# Why does $1+\sum_k\binom{o_k-1}{k}$ number the occupation strings without gaps?

I am writing a determinant-based configuration-interaction solver and need to find the coefficient of a determinant from its occupied orbitals. For a string of $N$ electrons in orbitals $o_1<\dots<o_N$, chosen from $n$, my notes give the address

$$I=1+\sum_{k=1}^{N}\binom{o_k-1}{k},$$

and they place a determinant at $(I_\alpha-1)\binom{n}{N_\beta}+I_\beta$. They call the binomials "arc weights of the string graph".

Why do two strings never share an address, and why is no address left empty? Where does the graph come in, and how do I get back from an address to the orbitals? I would like to see it worked out for N₂ with 10 valence electrons in 8 valence orbitals.

---

## Answer

The address is a rank: it is one plus the number of strings that come earlier in a suitable order. Once the order is fixed, the formula follows by counting.

### 1. Premises and conventions

- The orbitals are numbered $1,\dots,n$, and $0\le N\le n$.
- A string is a set of $N$ different orbitals, written in increasing order, $o_1<o_2<\dots<o_N$. It describes the electrons of one spin.
- $\binom{a}{b}$ is the number of ways to choose $b$ objects from $a$. So $\binom{a}{0}=1$, and $\binom{a}{b}=0$ for $0\le a<b$.
- Every string with the stated $n$ and $N$ is admitted. No selection by spatial symmetry or excitation level is made.

There are therefore $\binom{n}{N}$ strings.

**The order.** To compare two different strings $p$ and $o$, find the highest position $k$ at which they differ. The string with the smaller orbital at that position comes first.

This is a consistent total order, because it is the numerical order of the bit masks

$$m(o)=\sum_{k=1}^{N}2^{\,o_k-1}.$$

To see this, let $k$ be the highest position of difference and let $p_k<o_k$. The terms above position $k$ cancel in the difference of the masks. The remaining terms of $p$ are distinct powers of two, none larger than $2^{p_k-1}$, so their sum is at most $2^{p_k}-1$. Hence

$$m(o)-m(p)\;\ge\;2^{\,o_k-1}-\left(2^{\,p_k}-1\right)\;\ge\;1,$$

where the last step uses $p_k\le o_k-1$. The earlier string has the smaller mask, and integers are totally ordered.

### 2. Counting the earlier strings

Define $I(o)$ as one plus the number of strings that precede $o$. In a totally ordered finite set, the ranks run through $1,2,3,\dots$ up to the number of elements, each taken once. So $I$ is a one-to-one map of the strings onto $1,\dots,\binom{n}{N}$. It remains to evaluate it.

A string $p$ precedes $o$ exactly when there is a position $k$ with

$$p_j=o_j\ \text{ for all } j>k,\qquad p_k<o_k .$$

This $k$ is the highest position of difference, so it is unique. The earlier strings thus fall into disjoint classes $k=1,\dots,N$, and their numbers add.

Now take one class. The orbitals above position $k$ are fixed. The lower $k$ orbitals satisfy

$$p_1<p_2<\dots<p_k\le o_k-1 .$$

They form a set of $k$ orbitals from $\{1,\dots,o_k-1\}$. Conversely, every such set gives a valid string, because its largest member lies below $o_k$ and hence below $o_{k+1}$ if there is one. The class has $\binom{o_k-1}{k}$ members. Summing over the classes gives

$$\boxed{\,I(o)=1+\sum_{k=1}^{N}\binom{o_k-1}{k}\,}$$

For $N=0$ the sum is empty, and the single empty string has address 1.

### 3. The two ends of the range

The first string has $o_k=k$. Each term is $\binom{k-1}{k}=0$, so $I=1$.

The last string has $o_k=n-N+k$. Write $r=n-N$. Pascal's rule gives

$$\binom{r+k-1}{k}=\binom{r+k}{k}-\binom{r+k-1}{k-1}.$$

The second term on the right is the first one with $k$ replaced by $k-1$. The sum therefore telescopes:

$$\sum_{k=1}^{N}\binom{r+k-1}{k}=\binom{r+N}{N}-\binom{r}{0}=\binom{n}{N}-1 .$$

Adding 1 gives $I=\binom{n}{N}$, as the ranking requires.

### 4. The same numbers as arc weights

Build the string orbital by orbital. A vertex $(m,k)$ means that orbitals $1,\dots,m$ have been decided and $k$ of them are occupied. Two kinds of arc lead into it:

- an *empty* arc from $(m-1,k)$, which leaves orbital $m$ unoccupied;
- an *occupied* arc from $(m-1,k-1)$, which puts electron $k$ into orbital $m$.

A string is a path from $(0,0)$ to $(n,N)$. Let $x(m,k)$ be the number of paths from $(0,0)$ to $(m,k)$. Each path corresponds to a choice of $k$ occupied orbitals from $m$, so

$$x(m,k)=\binom{m}{k},\qquad x(m,k)=x(m-1,k)+x(m-1,k-1)\quad(m,k\ge1).$$

Give each empty arc the weight 0 and each occupied arc into $(m,k)$ the weight

$$Y(m,k)=x(m-1,k)=\binom{m-1}{k}.$$

**Claim.** The sums of weights along the paths to $(m,k)$ are the integers $0,\dots,x(m,k)-1$, each occurring once.

The proof is by induction on $m$. For $m=0$ there is one path, of length zero, with sum 0. Suppose the claim holds for $m-1$.

1. Paths that enter by the empty arc keep their sums, which are $0,\dots,x(m-1,k)-1$.
2. Paths that enter by the occupied arc had sums $0,\dots,x(m-1,k-1)-1$. The weight shifts them to $x(m-1,k),\dots,x(m-1,k)+x(m-1,k-1)-1$.

The two blocks adjoin without overlap, and by the recursion the last value is $x(m,k)-1$. For $k=0$ there is just the empty arc, and the single path keeps the sum 0. This proves the claim.

Electron $k$ sits in orbital $m=o_k$, so its arc contributes $Y(o_k,k)=\binom{o_k-1}{k}$. The path sum is $I-1$, in agreement with section 2.

Two consequences help in a program:

- Electron $k$ has $k-1$ occupied orbitals below it and $N-k$ above it, so $k\le o_k\le n-N+k$. A table of $N(n-N+1)$ weights is enough, and an address takes $N$ look-ups and $N$ additions.
- The weights do not contain $n$. If orbitals are appended at the top of the list, the old strings keep their addresses.

### 5. From the address back to the orbitals

Define the partial sums

$$J_k=\sum_{j=1}^{k}\binom{o_j-1}{j},\qquad J_N=I-1 .$$

The orbitals $o_1,\dots,o_{k-1}$ form a string of $k-1$ electrons in $o_k-1$ orbitals. By the range found above, $0\le J_{k-1}\le\binom{o_k-1}{k-1}-1$. Since $J_k=\binom{o_k-1}{k}+J_{k-1}$, Pascal's rule gives

$$\binom{o_k-1}{k}\;\le\;J_k\;<\;\binom{o_k-1}{k}+\binom{o_k-1}{k-1}=\binom{o_k}{k}.$$

For fixed $k$ the binomial $\binom{o-1}{k}$ does not decrease when $o$ grows. Hence $o_k$ is the **largest** $o$ with $\binom{o-1}{k}\le J_k$. Start with $k=N$, find $o_N$, subtract its weight to get $J_{N-1}$, and continue down to $k=1$.

### 6. Determinants

The occupation of a determinant is a pair of strings, one with $N_\alpha$ and one with $N_\beta$ electrons, in the same $n$ orbitals. Write $M_\alpha=\binom{n}{N_\alpha}$ and $M_\beta=\binom{n}{N_\beta}$. Arrange the pairs in rows, with one row for each $\alpha$ string and the $\beta$ strings in order within the row. Before row $I_\alpha$ there are $I_\alpha-1$ full rows of $M_\beta$ entries, so

$$\boxed{\,D=(I_\alpha-1)\,M_\beta+I_\beta\,}$$

Because $0\le I_\beta-1<M_\beta$, the equation $D-1=(I_\alpha-1)M_\beta+(I_\beta-1)$ is a division with remainder. Its quotient and remainder are unique:

$$I_\alpha=1+\left\lfloor\frac{D-1}{M_\beta}\right\rfloor,\qquad I_\beta=D-(I_\alpha-1)M_\beta .$$

So $D$ takes each value from 1 to $M_\alpha M_\beta$ once. A change of the $\beta$ string alone stays within a row, and a change of the $\alpha$ string alone moves $D$ by a multiple of $M_\beta$.

### 7. Illustration: N₂ with 10 electrons in 8 orbitals

The 2s and 2p functions of the two atoms give 8 valence orbitals, and the atoms bring 5 valence electrons each. Take spin projection zero, so $N_\alpha=N_\beta=5$. I number the orbitals as follows; this numbering is a convention and says nothing about their energies.

| Number | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|---|---|---|
| Orbital | $2\sigma_g$ | $2\sigma_u$ | $1\pi_{u,x}$ | $1\pi_{u,y}$ | $3\sigma_g$ | $1\pi_{g,x}$ | $1\pi_{g,y}$ | $3\sigma_u$ |

There are $\binom{8}{5}=$ 56 strings for each spin, and 3136 determinants. The determinant with orbitals 1 to 5 doubly occupied has $D=1$.

Now move an $\alpha$ electron from $1\pi_{u,x}$ to $1\pi_{g,x}$ and a $\beta$ electron from $1\pi_{u,y}$ to $1\pi_{g,y}$. The strings become $(1,2,4,5,6)$ and $(1,2,3,5,7)$. Their weights are:

| $k$ | $\alpha$: $o_k$ | $\alpha$: $\binom{o_k-1}{k}$ | $\beta$: $o_k$ | $\beta$: $\binom{o_k-1}{k}$ |
|---|---|---|---|---|
| 1 | 1 | 0 | 1 | 0 |
| 2 | 2 | 0 | 2 | 0 |
| 3 | 4 | 1 | 3 | 0 |
| 4 | 5 | 1 | 5 | 1 |
| 5 | 6 | 1 | 7 | 6 |

Adding 1 to each column sum gives $I_\alpha=$ 4 and $I_\beta=$ 8. As a check, the bit masks of the two strings are 59 and 87. Counting the integers from 0 up to each mask that have exactly five binary ones gives 4 and 8, the same addresses.

The number $m$ of decided orbitals runs along the horizontal axis of the figure, which shows the two strings as paths through the graph of section 4 for $n=$ 8 and $N=$ 5. Flat segments are empty arcs with weight 0, and rising segments are occupied arcs with weight $\binom{m-1}{k}$, where $(m,k)$ is the vertex at their upper end. The paths take different arcs in between but share the first and last vertices, so the arcs taken, not the end point, distinguish the strings.

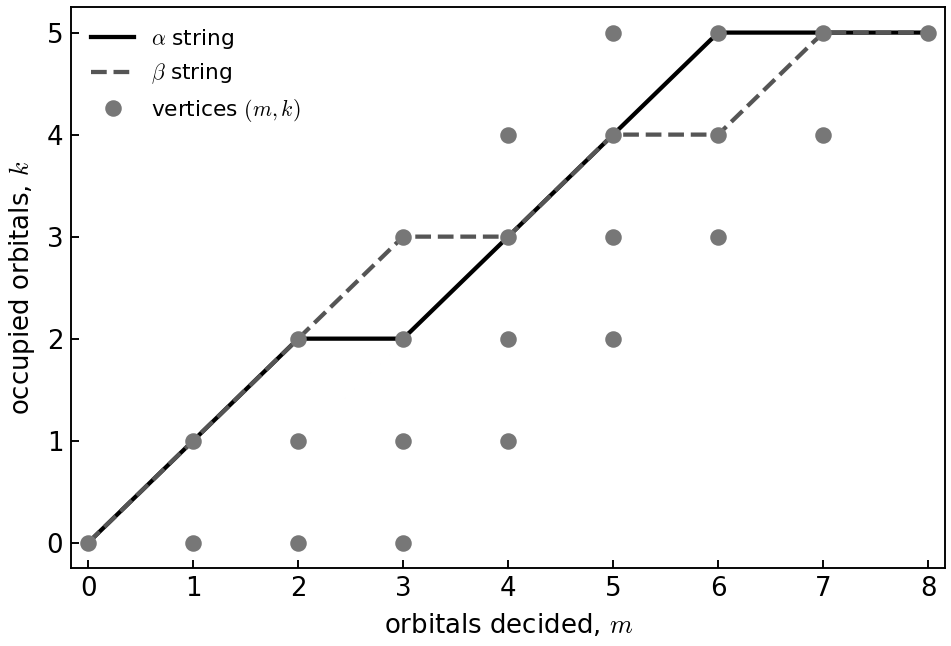

The determinant therefore sits at

$D=(I_\alpha-1)M_\beta+I_\beta=$ 3 × 56 + 8 = **176**.

To go back, divide $D-1=$ 175 by 56. The quotient is 3 and the remainder is 7, which returns both string addresses. For the $\beta$ string the remainder is $J_5$:

- $\binom{6}{5}=$ 6 does not exceed $J_5$, but $\binom{7}{5}=$ 21 does, so $o_5=7$ and $J_4=$ 1.
- $\binom{4}{4}=$ 1 does not exceed $J_4$, but $\binom{5}{4}=$ 5 does, so $o_4=5$ and $J_3=$ 0.
- With nothing left, the largest $o$ with $\binom{o-1}{k}=0$ is $o=k$, so $o_3=3$, $o_2=2$ and $o_1=1$.

This recovers the string $(1,2,3,5,7)$.